Hydrogen, shell $n=3$, fixed nucleus, no electron spin. I have just plotted three of the parabolic states without a field, next to the first-order levels in a weak field $F$ that adds the energy $Fz$ to the electron. The labels $n_1,n_2$ count nodes in $r+z$ and $r-z$. I left the field strength off the plot, so I want to see whether the two panels give it back.

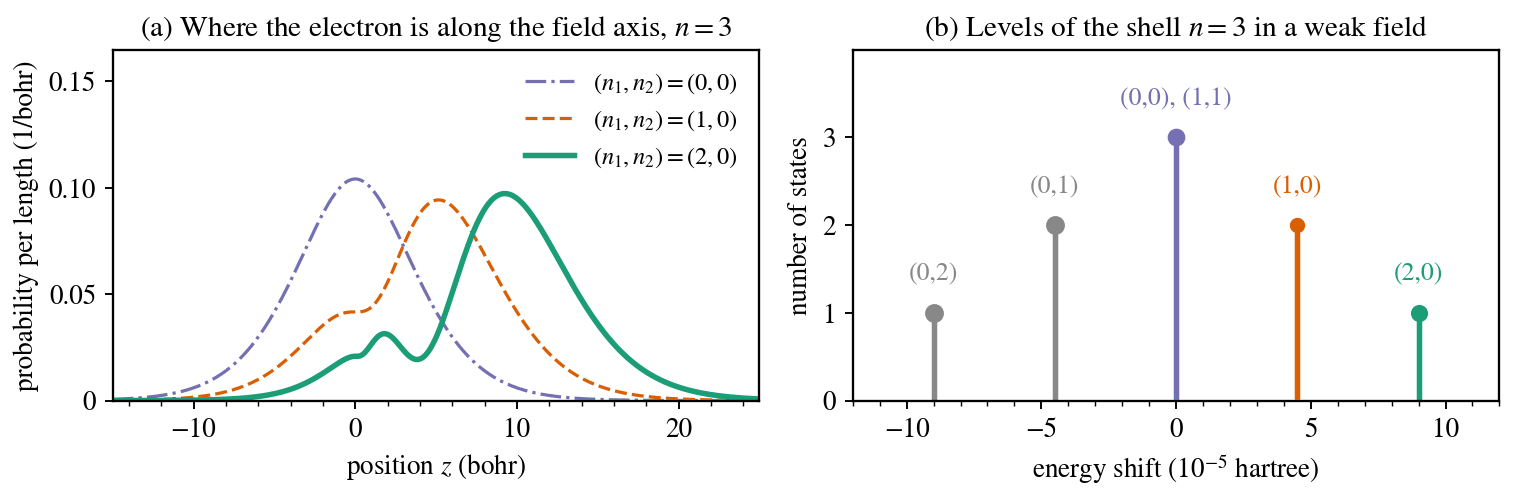

The teal stick in (b) stands twice as far from zero as the orange one. The main peaks in (a) don't keep that ratio: the teal one is less than twice as far out as the orange one.

My guess is that the shoulder on the orange curve near $z=0$ matters. To first order the shift is $F\langle z\rangle$, so the whole distribution counts, and the shoulder should pull the mean inward from the peak.

Quick sum, reading the orange curve every 5 bohr from $-10$ to $20$, in units of 0.001 per bohr:

2, 15, 42, 94, 42, 7, 1, total 203.

Weighted with $z$:

$$-20-75+0+470+420+105+20=920,$$

$$\langle z\rangle\approx 920/203\approx4.5\ \text{bohr}.$$

That is clearly short of the orange peak, as guessed. The total also passes: $203\times0.001\times5\approx1.0$, so the coarse grid loses hardly any probability.

Now the field. Divide the position of the orange stick by this mean, and $F$ comes out in atomic units. Times $5.14\times10^{11}$ V/m, that makes about $5\times10^6$ V/m.

The teal mean needs no second sum, since the ratio of the sticks fixes it: $2\times4.5=9$ bohr. Marked in (a), it falls almost under the teal peak, although that curve has inner bumps too. Its long outer tail must nearly balance them. So the peak is a fair stand-in for the dipole length in the teal state, and a poorer one in the orange.